## Appendix: Spin-orbit shielding of a light atom and the orderings of its quadratic response

### Conventions

The ground state $|0\rangle$ is a real, non-degenerate singlet with excitation energies $\omega_m$. The shielding of nucleus $K$ is defined by $E=E_0-\mathbf m\cdot(1-\boldsymbol\sigma)\cdot\mathbf B$, with $\mathbf m$ the nuclear moment. Angular momenta are in units of $\hbar$, the electron $g$ factor is set to 2, and SI units are used. Three perturbations enter:

- the orbital Zeeman term $\mu_B B_bL_b$;
- the one-electron spin-orbit term $\lambda H_{SO}$, independent of the field, with $\lambda=1$ at the end;
- the hyperfine term $m_ah_a$, with Fermi-contact and spin-dipole parts

$$h_a=\frac{4\mu_0\mu_B}{3}\sum_i\delta(\mathbf r_{iK})s_{ia}+\frac{\mu_0\mu_B}{2\pi}\sum_i\left[\frac{3(\mathbf s_i\cdot\mathbf r_{iK})r_{iK,a}}{r_{iK}^5}-\frac{s_{ia}}{r_{iK}^3}\right].$$

The contribution sought is $\sigma^{SO}_{ab}=\partial^3E/\partial m_a\partial B_b\partial\lambda$ at zero perturbation. All three operators have zero expectation value in $|0\rangle$: $L_b$ because the state is real, the other two because they are triplet operators.

### Model

The model represents the C–I bond of CX₃I, with X = H in methyl iodide and X = F in the process gas CF₃I. It has no orbitals on X, and its electrons do not interact. A carbon hybrid $c$ and an iodine $p_z$ orbital, taken as orthogonal, form

$$\sigma=\sqrt{1-w}\,c+\sqrt w\,p_z,\qquad \sigma^*=-\sqrt w\,c+\sqrt{1-w}\,p_z .$$

The orbital $\sigma$ and the lone pairs $p_x,p_y$ are doubly occupied. The gauge origin is the iodine nucleus, $\mathbf l$ acts within the iodine $p$ shell, and $H_{SO}=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$. Of $h_a$ the model keeps the contact part, with $\langle c|\delta|c\rangle=\rho=f_s|\phi_{2s}(0)|^2$ and no density from iodine orbitals at carbon.

The assumed parameters are:

| Parameter | Value |
|---|---|
| gap $\Delta_1$, lone pair to $\sigma^*$ | 6 eV |
| gap $\Delta_2$, $\sigma$ to $\sigma^*$ | 10 eV |
| $\zeta$ | 0.6 eV |
| iodine weight $w$ in $\sigma$ | 0.55 |
| s fraction $f_s$ of $c$ | 0.25 |
| $\lvert\phi_{2s}(0)\rvert^2$ | 20 Å⁻³ |

### A wrong attempt: four orderings

**This derivation is wrong.** By the Hellmann–Feynman theorem, $\partial E/\partial m_a=\langle h_a\rangle$. Let $\Psi^{B}$, $\Psi^{S}$ and $\Psi^{BS}$ be the coefficients of $B_b$, $\lambda$ and $B_b\lambda$ in the perturbed state. The attempt then writes

$$\sigma^{SO}_{ab}=\langle0|h_a|\Psi^{BS}\rangle+\text{c.c.}\qquad\text{(wrong)}$$

Here $h_a$ stands at the left or right end of each product, which gives four orderings. In the model they yield

$$\sigma_{xx}=\frac{2C}{\Delta_1\Delta_2},\qquad C=\frac{4\mu_0}{3}\mu_B^2\,\zeta\rho\,w(1-w),$$

or 22.3 ppm.

### Symptom

Mixed derivatives do not depend on their order, so $L_b$ may equally serve as the observable. The same recipe then drops the orderings with $L_b$ in the middle and gives $C/\Delta_1^2+C/(\Delta_1\Delta_2)$, or 29.7 ppm. One derivative has acquired two values.

### Faulty line and mended derivation

The fault is the line marked "wrong". The coefficient of $B_b\lambda$ in $\langle h_a\rangle$ also contains the product of the two first-order states:

$$\sigma^{SO}_{ab}=\langle0|h_a|\Psi^{BS}\rangle+\langle\Psi^{B}|h_a|\Psi^{S}\rangle+\text{c.c.}$$

Normalization adds nothing, since it multiplies $\langle0|h_a|0\rangle=0$. Perturbation theory gives

$$\Psi^B=-\sum_{m\ne0}|m\rangle\frac{\langle m|\mu_BL_b|0\rangle}{\omega_m},$$

the analogous $\Psi^S$, and a $\Psi^{BS}$ whose excited part contains both orders of $L_b$ and $H_{SO}$. Insertion yields the static quadratic response

$$\sigma^{SO}_{ab}=\langle\langle h_a;\mu_BL_b,H_{SO}\rangle\rangle_0=\sum_{P}\sum_{m,n\neq0}\frac{\langle0|X_1|m\rangle\langle m|X_2|n\rangle\langle n|X_3|0\rangle}{\omega_m\omega_n},$$

where $P$ runs over all six assignments of $h_a,\mu_BL_b,H_{SO}$ to $X_1,X_2,X_3$. Since $L_b$ conserves spin, the intermediate states are two triplets when $L_b$ is in the middle, and one singlet and one triplet otherwise.

For $a=b=x$ in the model, the spin trace selects $l_xs_x$ from $H_{SO}$, and the two spin directions together give $2\times\frac14=\frac12$. With $n=-ip_y$, the spatial elements between determinants of one spin are

$$\langle0|l_x|n\to\sigma^*\rangle=\sqrt{1-w},\qquad\langle n\to\sigma^*|l_x|\sigma\to\sigma^*\rangle=-\sqrt w,$$
$$\langle0|\delta|\sigma\to\sigma^*\rangle=-\rho\sqrt{w(1-w)},\qquad\langle n\to\sigma^*|\delta|n\to\sigma^*\rangle-\langle0|\delta|0\rangle=\rho w.$$

Every ordering therefore has the numerator $\rho w(1-w)$, and the orderings combine in pairs:

| Middle operator | Two orderings together | $\sigma_{xx}$ / ppm |
|---|---|---|
| $h_x$ | $C/\Delta_1^2$ | 18.6 |
| $L_x$ | $C/(\Delta_1\Delta_2)$ | 11.1 |
| $H_{SO}$ | $C/(\Delta_1\Delta_2)$ | 11.1 |

$$\boxed{\sigma_{xx}=\frac{4\mu_0}{3}\mu_B^2\,\zeta\rho\,w(1-w)\left[\frac1{\Delta_1^2}+\frac2{\Delta_1\Delta_2}\right]}$$

At fixed gaps and $w$, the shielding is proportional to the heavy atom's $\zeta$ and, through $\rho$, to the light atom's s fraction.

For $\mathbf B$ along the axis of a closed-shell linear molecule in a $\Sigma^+$ state, with the gauge origin on the axis, the contact contribution vanishes. There $L_z|0\rangle=0$ removes the orderings with $L_z$ at an end. With $L_z$ in the middle, $L_zh_z^{FC}|0\rangle=h_z^{FC}L_z|0\rangle=0$. The spin-dipole operator does not commute with $L_z$, so this proof does not cover it. The axially symmetric model likewise has $\sigma_{zz}=0$ and $\sigma_{yy}=\sigma_{xx}$, hence $\sigma_{iso}=\frac23\sigma_{xx}$.

### Size of the error for ¹³C

The model's isotropic contribution is 27.2 ppm with six orderings and 14.8 ppm with four. The slip loses 12.4 ppm, a fraction

$$\frac{\sigma_{xx}-\sigma_{xx}^{\text{wrong}}}{\sigma_{xx}}=\frac{\Delta_2}{\Delta_2+2\Delta_1},$$

which is 45.5 % here. This fraction depends on neither $\zeta$, $\rho$ nor $w$.

How does the error change with the gap $\Delta_1$ between the lone pairs and $\sigma^*$? The plot shows the model's $\sigma_{iso}$ with six and with four orderings, at fixed $\Delta_2=$ 10 eV, $\zeta=$ 0.6 eV, $w=$ 0.55 and $\rho=$ 5.0 Å⁻³. Both curves fall as $\Delta_1$ grows, and the distance between them, which is the lost contribution, is largest at small gaps.

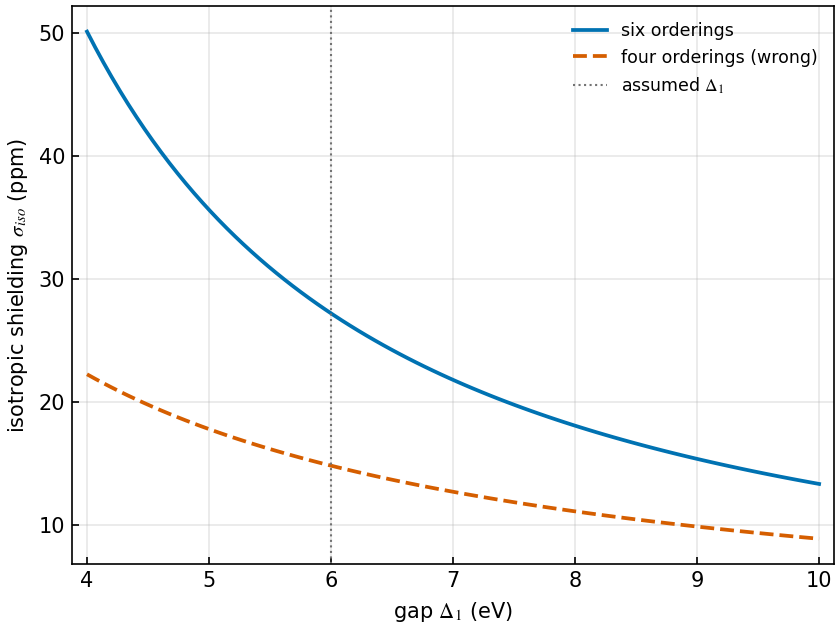

